# The Thouless theorem

## Conventions and statement

Let $\varphi_1,\dots,\varphi_M$ be a finite orthonormal set of spin orbitals. Their creation and annihilation operators obey $\{a_p,a_q^\dagger\}=\delta_{pq}$ and $\{a_p,a_q\}=0$, and the normalized vacuum satisfies $a_p|0\rangle=0$. The reference determinant of $N$ electrons is

$$|\Phi\rangle=a_1^\dagger a_2^\dagger\cdots a_N^\dagger|0\rangle .$$

Indices $i,j$ run over its $N$ occupied orbitals, $a,b$ over the $M-N$ virtual orbitals, and $p,q$ over all orbitals. Products of creation operators are ordered with the index increasing from left to right.

Any other $N$-electron determinant in this basis is specified by a complex $M\times N$ matrix $C$ with linearly independent columns:

$$|C\rangle=b_1^\dagger\cdots b_N^\dagger|0\rangle,\qquad b_k^\dagger=\sum_p C_{pk}\,a_p^\dagger,\qquad C=\begin{pmatrix}A\\ B\end{pmatrix}.$$

The occupied block $A$ is $N\times N$, and the virtual block $B$ is $(M-N)\times N$.

Two facts follow from anticommutation. First, replace $C$ by $CX$, where $X$ is any $N\times N$ matrix, and expand the product of creators. Terms with a repeated $b_k^\dagger$ vanish, and each remaining term is $|C\rangle$ times the sign of a permutation and a product of elements of $X$. The sum over permutations is a determinant:

$$|CX\rangle=\det X\;|C\rangle. \tag{1}$$

Second, every term of $|C\rangle$ that contains a virtual creator is orthogonal to $|\Phi\rangle$. The other terms form the determinant with $B$ set to zero, which by (1) is $\det A\,|\Phi\rangle$. Hence

$$\langle\Phi|C\rangle=\det A. \tag{2}$$

Nonorthogonality to the reference is therefore equivalent to invertibility of $A$.

The one-particle density matrix of a state $|\Psi\rangle$ is defined with the index order

$$D_{pq}=\frac{\langle\Psi|a_q^\dagger a_p|\Psi\rangle}{\langle\Psi|\Psi\rangle}.$$

Its blocks $D_{\rm oo}$, $D_{\rm vo}$, $D_{\rm ov}$ and $D_{\rm vv}$ refer to the occupied and virtual spaces of $\Phi$.

**Theorem (Thouless).** If $\langle\Phi|C\rangle\neq0$, then

$$|C\rangle=\det A\;e^{T_1}|\Phi\rangle,\qquad T_1=\sum_{ai}t_{ai}\,a_a^\dagger a_i,\qquad t=BA^{-1}. \tag{3}$$

The squared norm of the exponential state is

$$\langle\Phi|e^{T_1^\dagger}e^{T_1}|\Phi\rangle=\det(1+t^\dagger t), \tag{4}$$

and the density matrix of $|C\rangle$ is

$$D=\begin{pmatrix}G&Gt^\dagger\\ tG&tGt^\dagger\end{pmatrix},\qquad G=(1+t^\dagger t)^{-1}. \tag{5}$$

Here $1$ is the $N\times N$ unit matrix. The matrix $1+t^\dagger t$ is positive definite, so $G$ exists for every $t$. Each of the two derivations below starts from (1) and (2) and uses no result of the other.

## First derivation: similarity transformation of the creators

The method is to bring the orbitals into a standard form and to show that $e^{T_1}$ generates this form from the reference orbitals.

### The exponential form

Since $A$ is invertible, it can be factored out on the right:

$$C=ZA,\qquad Z=\begin{pmatrix}1\\ t\end{pmatrix},\qquad t=BA^{-1}.$$

By (1), $|C\rangle=\det A\,|Z\rangle$. The orbitals of $|Z\rangle$ are created by

$$z_j^\dagger=a_j^\dagger+\sum_a t_{aj}\,a_a^\dagger ,$$

so each consists of one reference orbital with unit coefficient and an admixture of virtual orbitals.

The anticommutation relations give $[a_q^\dagger a_p,a_r^\dagger]=\delta_{pr}a_q^\dagger$ for any three indices. Applied to $T_1$, this yields

$$[T_1,a_j^\dagger]=\sum_a t_{aj}\,a_a^\dagger,\qquad [T_1,a_b^\dagger]=0 .$$

The double commutator $[T_1,[T_1,a_j^\dagger]]$ thus vanishes, and the nested-commutator expansion of the similarity transform stops after its linear term:

$$e^{T_1}a_j^\dagger e^{-T_1}=a_j^\dagger+[T_1,a_j^\dagger]=z_j^\dagger . \tag{6}$$

The exponentials are finite sums. Indeed, the occupied annihilators in $T_1$ anticommute with the virtual creators, and every term of $T_1^{N+1}$ contains some occupied annihilator twice, so $T_1^{N+1}=0$.

Now insert $e^{-T_1}e^{T_1}$ after each creator of $|\Phi\rangle$:

$$e^{T_1}|\Phi\rangle=\left(e^{T_1}a_1^\dagger e^{-T_1}\right)\cdots\left(e^{T_1}a_N^\dagger e^{-T_1}\right)e^{T_1}|0\rangle .$$

Because $T_1|0\rangle=0$, the last factor is $|0\rangle$. With (6) the right side becomes $z_1^\dagger\cdots z_N^\dagger|0\rangle=|Z\rangle$. Multiplication by $\det A$ proves (3).

### The norm

Take two coefficient matrices $C$ and $C'$, with creators $b_k^\dagger$ and $b_k'^\dagger$. Their mixed anticommutators are $\{b_j,b_k'^\dagger\}=(C^\dagger C')_{jk}$, and their overlap is

$$\langle C|C'\rangle=\langle0|b_N\cdots b_1\,b_1'^\dagger\cdots b_N'^\dagger|0\rangle .$$

Move $b_1$ to the right until it annihilates the vacuum. Passing the $k$th creator leaves the term $(-1)^{k-1}(C^\dagger C')_{1k}$, multiplied by the overlap of two $(N-1)$-electron determinants from which orbital $1$ of $C$ and orbital $k$ of $C'$ have been removed. This is the Laplace expansion of a determinant along its first row. For one electron the overlap is $(C^\dagger C')_{11}$, so induction on $N$ gives

$$\langle C|C'\rangle=\det(C^\dagger C'). \tag{7}$$

Setting $C=C'=Z$ and using $Z^\dagger Z=1+t^\dagger t$ proves (4).

### The density

Let $K$ be an arbitrary $M\times M$ matrix and $\hat K=\sum_{pq}K_{qp}a_q^\dagger a_p$ the corresponding one-electron operator. By the definition of $D$, its expectation value is $\operatorname{tr}(KD)$. The commutator

$$[\hat K,z_j^\dagger]=\sum_q(KZ)_{qj}\,a_q^\dagger$$

shows that commutation with $\hat K$ multiplies the coefficient matrix by $K$. Summing the nested commutators and using $\hat K|0\rangle=0$ gives $e^{\lambda\hat K}|Z\rangle=|e^{\lambda K}Z\rangle$ for any number $\lambda$. By (7),

$$\langle Z|e^{\lambda\hat K}|Z\rangle=\det\left(Z^\dagger e^{\lambda K}Z\right).$$

Differentiate at $\lambda=0$ with Jacobi's formula, $d(\det Y)=\det Y\,\operatorname{tr}(Y^{-1}dY)$, which holds for invertible $Y$. Here $Y=Z^\dagger Z=G^{-1}$ at $\lambda=0$. Division by the squared norm leaves

$$\operatorname{tr}(KD)=\operatorname{tr}\left(GZ^\dagger KZ\right)=\operatorname{tr}\left(K\,ZGZ^\dagger\right).$$

Since $K$ is arbitrary, $D=ZGZ^\dagger$. Written in blocks, this is (5). The factor $\det A$ between $|C\rangle$ and $|Z\rangle$ cancels from the normalized expectation value.

## Second derivation: reduction to independent orbital pairs

The method is to choose bases in which the two determinants differ by separate plane rotations, and then to solve a one-electron problem in each plane.

### Pairing the orbitals

Replacing $C$ by $CX$ with invertible $X$ multiplies both $|C\rangle$ and $\det A$ by $\det X$ and leaves $BA^{-1}$ unchanged. It therefore suffices to prove the theorem after orthonormalizing the columns of $C$, so that

$$A^\dagger A+B^\dagger B=1 .$$

The singular values of $A$ then lie between $0$ and $1$ and can be written as $\cos\theta_k$ with $0\le\theta_k\le\pi/2$. The $\theta_k$ are called the principal angles between the two occupied spaces. With $\Theta=\operatorname{diag}(\theta_1,\dots,\theta_N)$, the singular value decomposition reads

$$A=P\cos\Theta\;Q^\dagger ,$$

where $P$ and $Q$ are unitary. The orthonormality condition now gives

$$(BQ)^\dagger(BQ)=1-\cos^2\Theta=\sin^2\Theta .$$

The columns of $BQ$ are thus mutually orthogonal and have lengths $\sin\theta_k$. Write $BQ=W\sin\Theta$, where column $k$ of $W$ is a unit vector if $\theta_k>0$ and is set to zero if $\theta_k=0$. Define

$$o_k^\dagger=\sum_i P_{ik}\,a_i^\dagger,\qquad v_k^\dagger=\sum_a W_{ak}\,a_a^\dagger .$$

The $o_k^\dagger$ create an orthonormal basis of the occupied space of $\Phi$, and the nonzero $v_k^\dagger$ create orthonormal virtual orbitals. Operators with different labels $k$ anticommute. A pair with $\theta_k=0$ consists of its occupied orbital alone.

The matrix $CQ$ has the blocks $P\cos\Theta$ and $W\sin\Theta$. Applying (1) to both determinants gives

$$\det Q\;|C\rangle=\prod_{k=1}^N\left(\cos\theta_k\,o_k^\dagger+\sin\theta_k\,v_k^\dagger\right)|0\rangle,\qquad \det P\;|\Phi\rangle=\prod_{k=1}^N o_k^\dagger|0\rangle . \tag{8}$$

Each electron of $|C\rangle$ occupies its own pair of orbitals, within which it is rotated through the angle $\theta_k$. The decomposition of $A$ also gives

$$\det A=\frac{\det P}{\det Q}\prod_k\cos\theta_k , \tag{9}$$

so by (2) the hypothesis of the theorem means that every $\theta_k$ is less than $\pi/2$.

### The exponential form

Introduce the pair excitation $E_k=v_k^\dagger o_k$. It is a product of two fermion operators, so it commutes with all operators of the other pairs. It also satisfies $E_k^2=0$.

Let $E_k$ act on a product of creators, one from each pair, in which pair $k$ contributes $o_k^\dagger$. It commutes through to position $k$, where $o_ko_k^\dagger=1-o_k^\dagger o_k$. The second term vanishes on the factors to its right, so $E_k$ replaces $o_k^\dagger$ by $v_k^\dagger$ without a change of sign. Consequently $1+\tan\theta_k\,E_k$ replaces $o_k^\dagger$ by $o_k^\dagger+\tan\theta_k\,v_k^\dagger$.

Extract the nonzero factor $\cos\theta_k$ from each bracket in (8) and use (9):

$$|C\rangle=\det A\prod_k\left(1+\tan\theta_k\,E_k\right)|\Phi\rangle . \tag{10}$$

Since $E_k^2=0$, each factor equals $\exp(\tan\theta_k\,E_k)$. Since the $E_k$ commute, the product is the exponential of the sum

$$\sum_k\tan\theta_k\,E_k=\sum_{ai}\left(W\tan\Theta\,P^\dagger\right)_{ai}a_a^\dagger a_i .$$

The matrix in this sum is

$$W\tan\Theta\,P^\dagger=\left(W\sin\Theta\,Q^\dagger\right)\left(Q\,(\cos\Theta)^{-1}P^\dagger\right)=BA^{-1}=t . \tag{11}$$

The exponent is therefore $T_1$, which proves (3).

### The norm

Expanding the product in (10) gives one determinant for each subset of the pairs with $\theta_k>0$, namely the determinant in which the pairs of that subset are excited. Different subsets have different occupation patterns, so these determinants are orthonormal. The coefficient of each is the product of the corresponding tangents, and the sum of the squared coefficients factorizes:

$$\left\|e^{T_1}\Phi\right\|^2=\prod_k\left(1+\tan^2\theta_k\right).$$

The matrix $W^\dagger W$ is diagonal, with unit entries wherever $\tan\theta_k\ne0$. Equation (11) then gives

$$1+t^\dagger t=P\left(1+\tan^2\Theta\right)P^\dagger . \tag{12}$$

The determinant of (12) is the product just found, which proves (4).

### The density

The product state in (8) is normalized and has one electron in each pair. An operator that moves an electron from one pair to another produces an orthogonal state and has zero expectation value. Virtual orbitals orthogonal to all the $v_k$ are empty. Within pair $k$ the amplitudes are $\cos\theta_k$ and $\sin\theta_k$, so

$$\langle o_k^\dagger o_k\rangle=\cos^2\theta_k,\qquad \langle o_k^\dagger v_k\rangle=\sin\theta_k\cos\theta_k,\qquad \langle v_k^\dagger v_k\rangle=\sin^2\theta_k .$$

To return to the original basis, use $a_i=\sum_kP_{ik}o_k$ and $a_a=\sum_kW_{ak}v_k$, the latter up to annihilators of empty orbitals, which give zero on the state. The blocks are

$$D_{\rm oo}=P\cos^2\Theta\,P^\dagger,\qquad D_{\rm vo}=W\sin\Theta\cos\Theta\,P^\dagger,\qquad D_{\rm vv}=W\sin^2\Theta\,W^\dagger .$$

Because $\cos^2\theta=(1+\tan^2\theta)^{-1}$, the inverse of (12) is $D_{\rm oo}$, so $D_{\rm oo}=G$. With (11), the other two blocks are $tG$ and $tGt^\dagger$. Hermiticity gives $D_{\rm ov}=Gt^\dagger$ and completes (5).

## What each route assumes

**Shared premises.** Both routes take a finite basis, fermionic anticommutation relations, two single determinants with the same electron number, and $\det A\neq0$. Neither uses a Hamiltonian, a stationarity condition, real coefficients or a definite spin. The theorem thus applies to restricted, unrestricted and spin-mixed determinants, whether or not they solve the Hartree–Fock equations.

The condition $\det A\neq0$ is necessary. Every positive power of $T_1$ puts electrons into virtual orbitals, so $\langle\Phi|e^{T_1}|\Phi\rangle=1$, and no nonzero multiple of $e^{T_1}|\Phi\rangle$ is orthogonal to $|\Phi\rangle$. The amplitudes are unique, because projection on a single excitation gives $\langle\Phi|a_i^\dagger a_a\,e^{T_1}|\Phi\rangle=t_{ai}$.

**The first route** requires the columns of $C$ to be linearly independent but does not orthonormalize them. Its proof of (3) rests on the inverse of $A$, the anticommutators and $a_p|0\rangle=0$. It does not use the fact that $a_p$ is the adjoint of $a_p^\dagger$. Equation (3) therefore also holds in a nonorthogonal basis if $a_p$ is taken to annihilate the dual orbital, which preserves the anticommutators; $\det A$ is then the coefficient of $\Phi$ in the expansion of $|C\rangle$. The inner product enters at (7). For a basis with overlap matrix $S$, the matrix of anticommutators there becomes $C^\dagger SC'$, and (4) is replaced by $\det(Z^\dagger SZ)$.

Equation (6) holds for any $t$, so this route also proves the converse: every $e^{T_1}|\Phi\rangle$ is a single determinant. Up to a scalar factor, the determinants not orthogonal to $\Phi$ are in one-to-one correspondence with the $N(M-N)$ complex amplitudes $t_{ai}$.

**The second route** uses the positive-definite inner product from the start, in the orthonormalization, the singular value decomposition and the orthogonality of the pairs. In return it identifies the nonzero singular values of $t$ as the tangents of the nonzero principal angles, and the eigenvalues of $D_{\rm oo}$ as the squared cosines of all the angles. For normalized $|C\rangle$, equations (9) and (12) give

$$|\langle\Phi|C\rangle|^2=\prod_k\cos^2\theta_k=\det D_{\rm oo}=\frac{1}{\det(1+t^\dagger t)} .$$

Degenerate angles leave freedom in $P$, $Q$ and $W$, but by (11) this freedom cancels from $t$.

The second route does not need $\det A\neq0$ until the division that leads to (10). The product form (8) therefore remains valid for orthogonal determinants. If $n$ angles equal $\pi/2$, replacing $o_k^\dagger$ by $v_k^\dagger$ in those pairs turns $\Phi$ into an $n$-fold excited determinant. Its overlap with $|C\rangle$ has a modulus equal to the product of the remaining cosines, which is nonzero, so it can serve as the reference in the theorem.

## Restricted and unrestricted determinants of stretched H₂

### The model and its lowest determinant

Represent the molecule by two orthonormal site orbitals $L$ and $R$, one on each atom, with the model Hamiltonian

$$H=-h\sum_{\sigma}\left(a_{L\sigma}^\dagger a_{R\sigma}+a_{R\sigma}^\dagger a_{L\sigma}\right)+U\left(n_{L\uparrow}n_{L\downarrow}+n_{R\uparrow}n_{R\downarrow}\right).$$

Here $h>0$ is the hopping energy, $U>0$ is the on-site repulsion, and $n_{L\sigma}$ and $n_{R\sigma}$ are occupation operators. The model has no intersite electron interaction, and terms common to all two-electron states are absorbed in the zero of energy.

Consider determinants with one electron of each spin. If the normalized orbital of spin $\sigma$ has site amplitudes $l_\sigma$ and $r_\sigma$, define $x_\sigma=2\operatorname{Re}(l_\sigma^*r_\sigma)$ and $m_\sigma=|l_\sigma|^2-|r_\sigma|^2$. These satisfy $x_\sigma^2+m_\sigma^2\le1$. The site occupations are $(1\pm m_\sigma)/2$, so the energy is

$$E=-h\,(x_\uparrow+x_\downarrow)+\frac U2\,(1+m_\uparrow m_\downarrow).$$

In restricted Hartree–Fock (RHF) theory both spins share one orbital, and the minimum lies at $x_\sigma=1$, $m_\sigma=0$. With $g=(L+R)/\sqrt2$ and $u=(L-R)/\sqrt2$, the RHF determinant is $|\Phi\rangle=|g_\uparrow g_\downarrow\rangle$, where $|p_\uparrow q_\downarrow\rangle=a_{p\uparrow}^\dagger a_{q\downarrow}^\dagger|0\rangle$. Its energy is $E_{\rm RHF}=-2h+U/2$.

In unrestricted Hartree–Fock (UHF) theory the two orbitals vary independently. The inequalities $m_\uparrow m_\downarrow\ge-(m_\uparrow^2+m_\downarrow^2)/2$ and $m_\sigma^2\le1-x_\sigma^2$ give

$$E\ge\sum_\sigma\left(-h\,x_\sigma+\frac U4\,x_\sigma^2\right).$$

The bound is attained by the determinant $|\Psi\rangle$ with orbitals

$$\psi_\uparrow=\cos\theta\;g+\sin\theta\;u,\qquad \psi_\downarrow=\cos\theta\;g-\sin\theta\;u ,$$

for which $x_\uparrow=x_\downarrow=\cos2\theta$ and $m_\uparrow=-m_\downarrow=\sin2\theta$. Minimizing the bound over $|x_\sigma|\le1$, and choosing $0\le\theta\le\pi/4$, gives

$$x\equiv\cos2\theta=\min\left(1,\frac{2h}{U}\right),\qquad E_{\rm RHF}-E_{\rm UHF}=\frac U2\,(1-x)^2 . \tag{13}$$

The UHF determinant thus differs from the RHF determinant when $U>2h$.

### Amplitudes, norm and density

Order the spin orbitals as $g_\uparrow,g_\downarrow,u_\uparrow,u_\downarrow$. The blocks of $\Psi$ and the amplitude matrix are

$$A=\cos\theta\begin{pmatrix}1&0\\0&1\end{pmatrix},\qquad B=\sin\theta\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad t=\tau\begin{pmatrix}1&0\\0&-1\end{pmatrix},$$

with $\tau=\tan\theta=\sqrt{(1-x)/(1+x)}$. In the language of the second derivation, both principal angles equal $\theta$, and for $\theta>0$ one can take $P=Q=1$ and $W=\operatorname{diag}(1,-1)$. The excitation operator is

$$T_1=\tau\left(a_{u\uparrow}^\dagger a_{g\uparrow}-a_{u\downarrow}^\dagger a_{g\downarrow}\right),$$

and (3) becomes

$$|\Psi\rangle=\cos^2\theta\;e^{T_1}|\Phi\rangle=\cos^2\theta\left[\,|g_\uparrow g_\downarrow\rangle+\tau\left(|u_\uparrow g_\downarrow\rangle-|g_\uparrow u_\downarrow\rangle\right)-\tau^2|u_\uparrow u_\downarrow\rangle\right]. \tag{14}$$

The double excitation comes from $T_1^2/2$, so its coefficient is fixed by the single amplitudes. The squared coefficients in the bracket add up to $1+2\tau^2+\tau^4=(1+\tau^2)^2$, which is $\det(1+t^\dagger t)$, as (4) requires.

By (5), the density matrices of the two spins in the basis $g,u$ are

$$D^{\uparrow,\downarrow}=\frac{1}{1+\tau^2}\begin{pmatrix}1&\pm\tau\\ \pm\tau&\tau^2\end{pmatrix}.$$

The occupied block $G$ is the unit matrix times $(1+\tau^2)^{-1}=(1+x)/2$. This number also equals the overlap $\det A=\cos^2\theta$. The off-diagonal elements cancel in the spin sum, so $g$ and $u$ are the natural orbitals, with occupations $1+x$ and $1-x$.

The two closed-shell terms in (14) are singlets. The term linear in $\tau$ is antisymmetric in the spatial orbitals and is therefore a triplet, with weight $2\tau^2/(1+\tau^2)^2$. The squared total spin, in units of $\hbar^2$, has the eigenvalue $2$ in a triplet, so

$$\langle \hat S^2\rangle=\frac{4\tau^2}{(1+\tau^2)^2}=1-x^2 .$$

### Dependence on the bond length

Let the hopping fall with the internuclear distance $d$ as $h=h_0e^{-d/\ell}$. Take the assumed model parameters $U$ = 10 eV, $h_0$ = 16 eV and $\ell$ = 1.0 Å. By (13), the amplitudes vanish up to the distance $d_c=\ell\ln(2h_0/U)$, which is 1.16 Å. Beyond it the model gives the following values.

| $d$ (Å) | $\tau$ | $\langle\Phi\vert\Psi\rangle=G_{ii}$ | $\det(1+t^\dagger t)$ | $\langle\hat S^2\rangle$ | $E_{\rm RHF}-E_{\rm UHF}$ (eV) |
|---|---|---|---|---|---|
| 1.5 | 0.408 | 0.857 | 1.362 | 0.490 | 0.41 |
| 2.0 | 0.629 | 0.717 | 1.948 | 0.812 | 1.61 |
| 3.0 | 0.852 | 0.580 | 2.976 | 0.975 | 3.53 |
| 4.0 | 0.943 | 0.529 | 3.569 | 0.997 | 4.43 |

As $d\to\infty$, $x\to0$ and $\tau\to1$, and $|\Psi\rangle$ becomes $|L_\uparrow R_\downarrow\rangle$, with one electron on each atom. The squared norm of $e^{T_1}|\Phi\rangle$ tends to $4$, while the overlap with the RHF determinant and the diagonal elements of $G$ tend to $1/2$. The principal angles approach $\pi/4$ and so stay below the value $\pi/2$ at which $A$ becomes singular. The UHF determinant of the model therefore has the form (3), with the RHF determinant as reference and $0\le\tau<1$, at every finite bond length.

The bond length $d$ is varied in the plot of $\tau$, $\langle\Phi|\Psi\rangle$ and $\langle\hat S^2\rangle$ below, with $U$ = 10 eV, $h_0$ = 16 eV and $\ell$ = 1.0 Å held fixed. Up to $d_c$ = 1.16 Å the UHF and RHF determinants coincide. Beyond it $\tau$ rises with an initially vertical slope and, like $\langle\hat S^2\rangle$, approaches $1$, while the overlap falls only toward $1/2$, so the hypothesis of the theorem holds throughout.

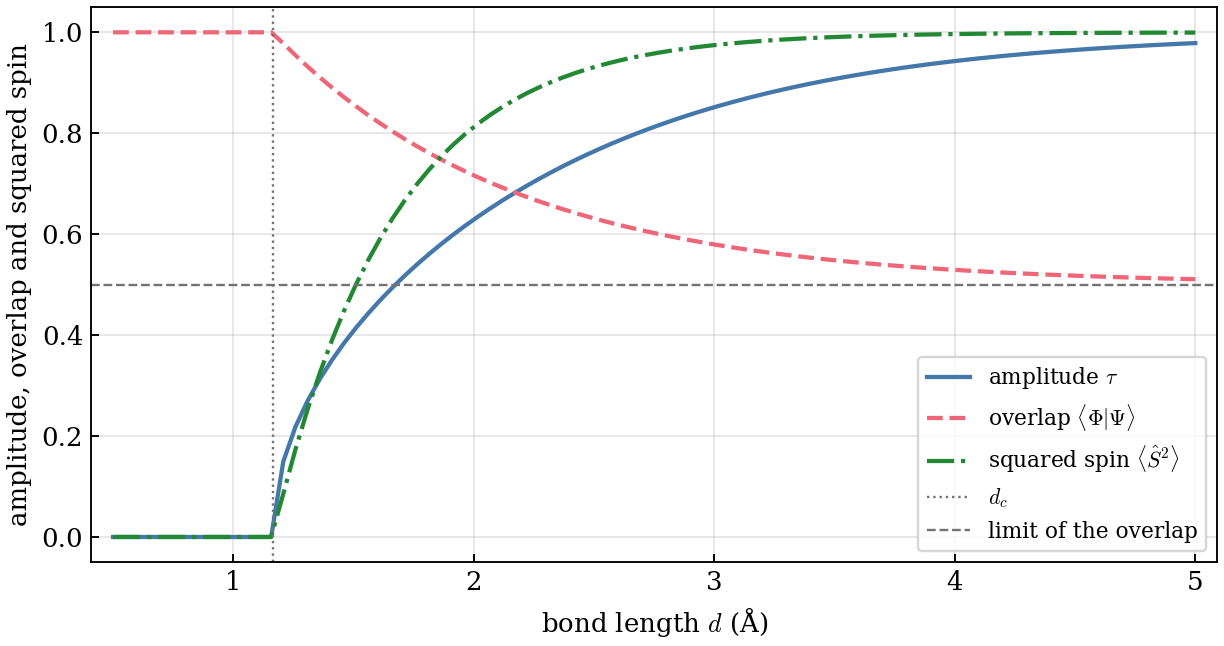

